\section*{Gain-bandwidth product of a mode-matched ring gyroscope}

A vibrating ring gyroscope turns a rotation rate $\Omega$ into the amplitude $Y$ of a second vibration. At exact mode matching, a larger quality factor $Q$ raises the gain $Y/\Omega$ and lowers the open-loop bandwidth in the same ratio. The derivation below starts from the kinetic energy of the ring and shows that the product of the two is a length: the drive amplitude times a number fixed by the mode shape.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The ring is thin, uniform and elastically isotropic in its plane. Its radius is $a$ and its mass per unit length is $\mu$. The supports add no kinetic energy and preserve the rotational symmetry.
\item The ring vibrates in its plane without stretching its centre line, in a pair of modes with $n$ waves around the circumference, $n\ge 2$. Displacements are small, so the elastic and damping forces are linear.
\item The chip turns about the ring axis at the rate $\Omega(t)$, positive counterclockwise. Terms of first order in $\Omega$ and $\dot\Omega$ are kept; terms of order $\Omega^2$ are dropped.
\item A control loop holds the drive mode at $q_1=X\cos\omega t$, where $\omega$ is the undamped natural frequency of the sense mode. This is the meaning of exact matching here.
\item The sense mode runs in open loop: the forces on it are elastic, viscous and inertial.
\end{enumerate}

All amplitudes are peak values. The symbols $\omega$, $\nu$, $\Gamma$ and $\Omega$ are in rad/s. The quality factor is defined by
\begin{equation}
Q=\frac{\omega}{2\Gamma},
\label{eq:Q}
\end{equation}
where $2\Gamma$ is the damping coefficient of the sense mode divided by its modal mass.

\subsection*{2. How strongly rotation couples the two modes}

Let $\varphi$ be the angle around the ring, measured in the frame of the chip. The radial displacement $w$ of the mode pair is
\begin{equation}
w=q_1\cos n\varphi+q_2\sin n\varphi .
\label{eq:w}
\end{equation}
The two patterns are turned against each other by $\pi/(2n)$. Each coordinate equals the radial displacement at an antinode of its own pattern, so $X$ and $Y$ are radial displacements that can be compared directly.

The hoop strain of the centre line is $(\partial v/\partial\varphi+w)/a$, with $v$ the tangential displacement. Setting it to zero and leaving out a rigid rotation gives
\begin{equation}
v=\frac{1}{n}\left(-q_1\sin n\varphi+q_2\cos n\varphi\right).
\label{eq:v}
\end{equation}

A ring element sits at $(a+w)$ along the radial unit vector and $v$ along the tangential one. Both unit vectors turn with the chip. The inertial velocity therefore has the radial component $\dot w-\Omega v$ and the tangential component $\dot v+\Omega(a+w)$, and the kinetic energy is
\begin{equation}
T=\frac{\mu a}{2}\int_0^{2\pi}\left[(\dot w-\Omega v)^2+\bigl(\dot v+\Omega(a+w)\bigr)^2\right]d\varphi .
\label{eq:T}
\end{equation}

Expand the squares. The part without $\Omega$ follows from the integrals of $\cos^2 n\varphi$ and $\sin^2 n\varphi$, each equal to $\pi$, and from the vanishing integral of their cross product:
\begin{equation}
T_0=\frac{M}{2}\left(\dot q_1^2+\dot q_2^2\right),\qquad
M=\pi\mu a\left(1+\frac{1}{n^2}\right).
\label{eq:M}
\end{equation}
The part linear in $\Omega$ is
\begin{equation}
T_1=\mu a\,\Omega\int_0^{2\pi}\left(w\dot v-v\dot w+a\dot v\right)d\varphi .
\end{equation}
The term $a\dot v$ integrates to zero, because $v$ contains whole waves. The other two terms give
\begin{align}
\int_0^{2\pi}w\dot v\,d\varphi&=\frac{\pi}{n}\left(q_1\dot q_2-\dot q_1q_2\right),\\
\int_0^{2\pi}v\dot w\,d\varphi&=-\frac{\pi}{n}\left(q_1\dot q_2-\dot q_1q_2\right).
\end{align}
Their difference is twice the first line. Expressed through the modal mass $M$,
\begin{equation}
T_1=M\gamma\,\Omega\left(q_1\dot q_2-\dot q_1q_2\right),\qquad
\gamma=\frac{2/n}{1+1/n^2}=\frac{2n}{n^2+1}.
\label{eq:gamma}
\end{equation}

The number $\gamma$ is the Coriolis coupling factor. Setting $n=1$ in Eqs.~\eqref{eq:w} and \eqref{eq:v} describes a rigid translation of the ring, and the formula then gives $\gamma=1$, the value for a point mass. For $n\ge2$ the inequality $(n-1)^2>0$ gives $2n<n^2+1$, hence $\gamma<1$. The mode with $n=2$ has $\gamma=4/5$.

\subsection*{3. Equation of motion of the sense mode}

Rotating the whole deformation around the ring rotates the pair $(q_1,q_2)$ as a plane vector. By premise 1 the elastic energy does not change under any such rotation. A quadratic form with this property is a multiple of $q_1^2+q_2^2$, so the energy is $\tfrac12M\omega^2(q_1^2+q_2^2)$ and both modes share the natural frequency $\omega$.

Lagrange's equation for $q_2$ needs two derivatives of $T_1$:
\begin{equation}
\frac{d}{dt}\frac{\partial T_1}{\partial\dot q_2}=M\gamma\left(\dot\Omega q_1+\Omega\dot q_1\right),\qquad
\frac{\partial T_1}{\partial q_2}=-M\gamma\,\Omega\,\dot q_1 .
\end{equation}
Subtract the second from the first, add the inertial, elastic and viscous terms, and divide by $M$. With $y=q_2$ and $x=q_1$,
\begin{equation}
\ddot y+2\Gamma\dot y+\omega^2y=-\gamma\left(2\Omega\dot x+\dot\Omega x\right).
\label{eq:eom}
\end{equation}
The first term on the right is the Coriolis term. The second comes from angular acceleration and vanishes at constant rate.

\subsection*{4. Gain at constant rate}

For constant $\Omega$ the right side of Eq.~\eqref{eq:eom} is $2\gamma\Omega\omega X\sin\omega t$. Try $y=-Y\cos\omega t$. The inertial and elastic terms cancel, because the drive frequency equals the natural frequency. The damping term remains:
\begin{equation}
2\Gamma\omega Y\sin\omega t=2\gamma\,\Omega\,\omega X\sin\omega t .
\end{equation}
Therefore
\begin{equation}
\frac{Y}{\Omega}=\frac{\gamma X}{\Gamma}=\frac{2Q\gamma X}{\omega}.
\label{eq:gain}
\end{equation}
For positive $\Omega$ the sense motion is opposite in phase to the drive displacement. Reversing the rotation reverses this sign, so a demodulator referenced to $\cos\omega t$ recovers the sign of the rate.

\subsection*{5. Response to a varying rate}

Write the sense motion as a carrier with a complex envelope $A(t)$:
\begin{equation}
y=\mathrm{Re}\left[A(t)\,e^{i\omega t}\right],\qquad
x=\mathrm{Re}\left[X e^{i\omega t}\right].
\end{equation}
Under the real part, each time derivative of $y$ acts on the envelope as $d/dt+i\omega$. Inserting this into Eq.~\eqref{eq:eom}, the terms $\pm\omega^2A$ cancel, and the equation is satisfied if
\begin{equation}
\ddot A+2(\Gamma+i\omega)\dot A+2i\omega\Gamma A=-\gamma X\left(2i\omega\Omega+\dot\Omega\right).
\label{eq:env}
\end{equation}

A rate component proportional to $e^{i\nu t}$ produces an envelope component $A=H(\nu)\,\Omega$. Replace each time derivative in Eq.~\eqref{eq:env} by $i\nu$:
\begin{equation}
H(\nu)=\frac{-i\gamma X(2\omega+\nu)}{-\nu(2\omega+\nu)+2i\Gamma(\omega+\nu)} .
\end{equation}
Divide numerator and denominator by $i(2\omega+\nu)$:
\begin{equation}
H(\nu)=\frac{-\gamma X}{i\nu+\Gamma(1+\varepsilon)},\qquad
\varepsilon=\frac{\nu}{2\omega+\nu}.
\label{eq:H}
\end{equation}
No approximation beyond the premises has been made up to this point. At $\nu=0$ the correction $\varepsilon$ vanishes, and $|H(0)|$ reproduces the gain of Eq.~\eqref{eq:gain}.

For rates that vary slowly compared with the vibration, $|\nu|\ll\omega$, drop $\varepsilon$:
\begin{equation}
H_0(\nu)=\frac{-\gamma X}{\Gamma+i\nu}.
\label{eq:H0}
\end{equation}
The error of this step can be bounded. From the two expressions,
\begin{equation}
\left|\frac{H}{H_0}-1\right|=\frac{\Gamma|\varepsilon|}{|i\nu+\Gamma(1+\varepsilon)|}
\le\frac{|\varepsilon|}{1+\varepsilon}=\frac{|\nu|}{2(\omega+\nu)}\qquad(\nu>-\omega).
\label{eq:bound}
\end{equation}
For $|\nu|\le\Gamma$ and $Q>1/2$ the right side is at most $\Gamma/[2(\omega-\Gamma)]=1/(4Q-2)$. Inside the band, the relative error is thus no larger than this.

A real rate $\Omega_0\cos\nu t$ contains the components $+\nu$ and $-\nu$ with equal weight. Since $H_0(-\nu)$ is the complex conjugate of $H_0(\nu)$, the two contributions add to a real envelope,
\begin{equation}
A(t)=\Omega_0\,\mathrm{Re}\left[H_0(\nu)e^{i\nu t}\right],
\end{equation}
whose peak value is $\Omega_0|H_0(\nu)|$. This is the demodulated output, with
\begin{equation}
|H_0(\nu)|=\frac{\gamma X}{\sqrt{\Gamma^2+\nu^2}} .
\label{eq:mag}
\end{equation}

Define the bandwidth $B$ as the rate frequency at which the output amplitude has fallen to $1/\sqrt2$ of its value at $\nu=0$. Equation~\eqref{eq:mag} requires $\Gamma^2+B^2=2\Gamma^2$, so
\begin{equation}
B=\Gamma=\frac{\omega}{2Q}\quad\text{in rad/s}.
\label{eq:B}
\end{equation}

\subsection*{6. The product}

Multiply Eq.~\eqref{eq:gain} by Eq.~\eqref{eq:B}:
\begin{equation}
\boxed{\;\frac{Y}{\Omega}\,B=\frac{2Q\gamma X}{\omega}\cdot\frac{\omega}{2Q}=\gamma X,\qquad
\gamma=\frac{2n}{n^2+1}\;}
\label{eq:gbp}
\end{equation}
The quality factor and the frequency cancel. Ring radius, density and stiffness do not appear either: at a given $\omega$ and $X$ they have no further influence on the product. For a point-mass gyroscope, $\gamma=1$ and the product is $X$. For a ring in its $n=2$ modes it is $4X/5$. If the bandwidth is stated in hertz, $B/(2\pi)$, the product becomes $\gamma X/(2\pi)$.

\subsection*{7. The same result in the time domain}

Equation~\eqref{eq:H0} is the transfer function of the first-order equation
\begin{equation}
\dot A+\Gamma A=-\gamma X\,\Omega(t).
\label{eq:first}
\end{equation}
Let the ring be at rest in its sense mode, and let a constant rate $\Omega$ be switched on at $t=0$. The switching takes many vibration periods but a time short compared with $1/\Gamma$, so that Eq.~\eqref{eq:first} applies and the switching can be treated as a step. Integration gives
\begin{equation}
A(t)=-\gamma X\Omega\int_0^te^{-\Gamma(t-s)}ds=-\frac{\gamma X\Omega}{\Gamma}\left(1-e^{-\Gamma t}\right).
\label{eq:step}
\end{equation}
For $\Gamma t\ll1$ this becomes $A=-\gamma X\Omega t$. The envelope starts to grow at the speed $\gamma X\Omega$ whatever the value of $Q$. The gain-bandwidth product is this initial speed per unit rate. Damping determines how long the growth lasts, through the time constant $1/\Gamma$, and thereby the final amplitude.

Equation~\eqref{eq:mag} adds a consequence for design. At fixed $\omega$, $X$ and $\nu$, lowering $\Gamma$ raises $|H_0(\nu)|$. A higher $Q$ thus increases the mechanical output at every rate frequency covered by the approximation. The bandwidth shrinks because the response at low $\nu$ grows by a larger factor than the response at high $\nu$. For $\nu\gg\Gamma$ the response approaches $\gamma X/\nu$, which no longer depends on $Q$.

\subsection*{8. How close the matching has to be}

Suppose the sense mode has the natural frequency $\omega_s$, while the drive still runs at $\omega$. At constant rate, the envelope obeys
\begin{equation}
\left(\omega_s^2-\omega^2+2i\Gamma\omega\right)A=-2i\omega\gamma X\Omega .
\end{equation}
Dividing by $2i\omega$ and taking the magnitude gives
\begin{equation}
\frac{|A|}{|\Omega|}=\frac{\gamma X}{\sqrt{\Gamma^2+\delta^2}},\qquad
\delta=\frac{\omega_s^2-\omega^2}{2\omega}.
\label{eq:det}
\end{equation}
The matched gain of Eq.~\eqref{eq:gain} therefore requires $|\delta|\ll\Gamma$. At $\delta=\Gamma$ the gain has dropped by the factor $\sqrt2$, and the sense frequency is then $\omega_s=\omega\sqrt{1+1/Q}$. The tolerable frequency split shrinks as $Q$ rises.

\subsection*{9. Numerical illustration}

Take a polycrystalline diamond ring, modelled as isotropic in its plane, that vibrates at 20 kHz in its $n=2$ modes with $Q=$ 80000. The drive amplitude is assumed to be $X=$ 1000 nm. The chip turns at 1 degree per second.

\begin{enumerate}
\item Equation~\eqref{eq:B} gives $B=$ 0.785 rad/s, or 0.125 Hz. The time constant is $1/\Gamma=$ 1.27 s.
\item Equation~\eqref{eq:gain} gives $Y/\Omega=$ 1020 nm\,s. At the stated rate the sense amplitude is $Y=$ 17.8 nm.
\item The product is 800 nm, which is $4X/5$. With the bandwidth in hertz it is 127 nm.
\item The bound below Eq.~\eqref{eq:bound} is 3.13 × 10⁻⁶, so dropping $\varepsilon$ does not affect the printed digits of the bandwidth.
\item By Eq.~\eqref{eq:det}, a sense frequency higher than the drive frequency by 0.125 Hz lowers the gain by the factor $\sqrt2$.
\end{enumerate}

For comparison, let a second model ring have the same frequency and drive amplitude but an assumed quality factor of 8000. The last row of the table applies Eq.~\eqref{eq:mag} to a rate that swings sinusoidally at 1 Hz with a peak of 1 degree per second.

\begin{center}
\begin{tabular}{lcc}
\hline
Quality factor & 8000 & 80000\\
\hline
Bandwidth $B$ (rad/s) & 7.85 & 0.785\\
Gain $Y/\Omega$ (nm\,s) & 102 & 1020\\
Product (nm) & 800 & 800\\
$Y$ at constant rate (nm) & 1.78 & 17.8\\
Output at swinging rate (nm) & 1.39 & 2.21\\
\hline
\end{tabular}
\end{center}

The product is the same in both columns, while the ring with the higher $Q$ gives the larger output in both of the last two rows. In this model, a larger gain-bandwidth product at $n=2$ requires a larger drive amplitude $X$.

At which rate frequencies does the higher quality factor increase the output appreciably? The plot shows the output amplitude from Eq.~\eqref{eq:mag} against the frequency of the swinging rate for both model rings, with the peak rate held at 1 degree per second, the drive amplitude at 1000 nm and the vibration frequency at 20 kHz. The gain in output is largest at low rate frequencies and shrinks beyond the bandwidth of the ring with the higher $Q$; well above both bandwidths the curves nearly coincide.

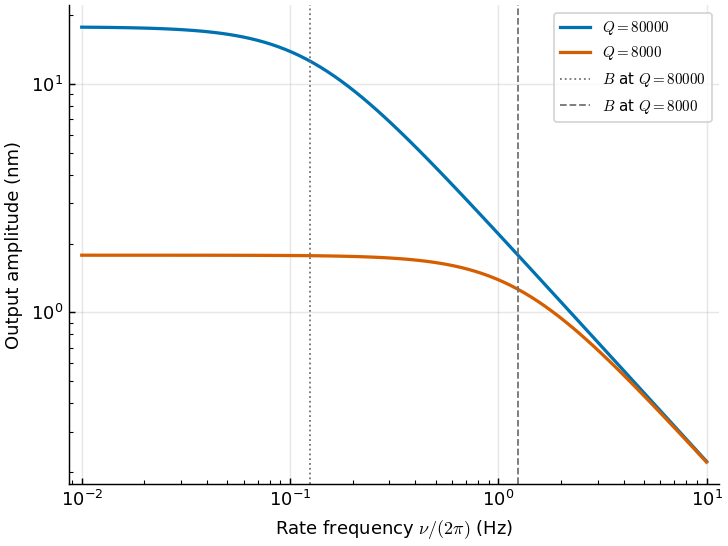

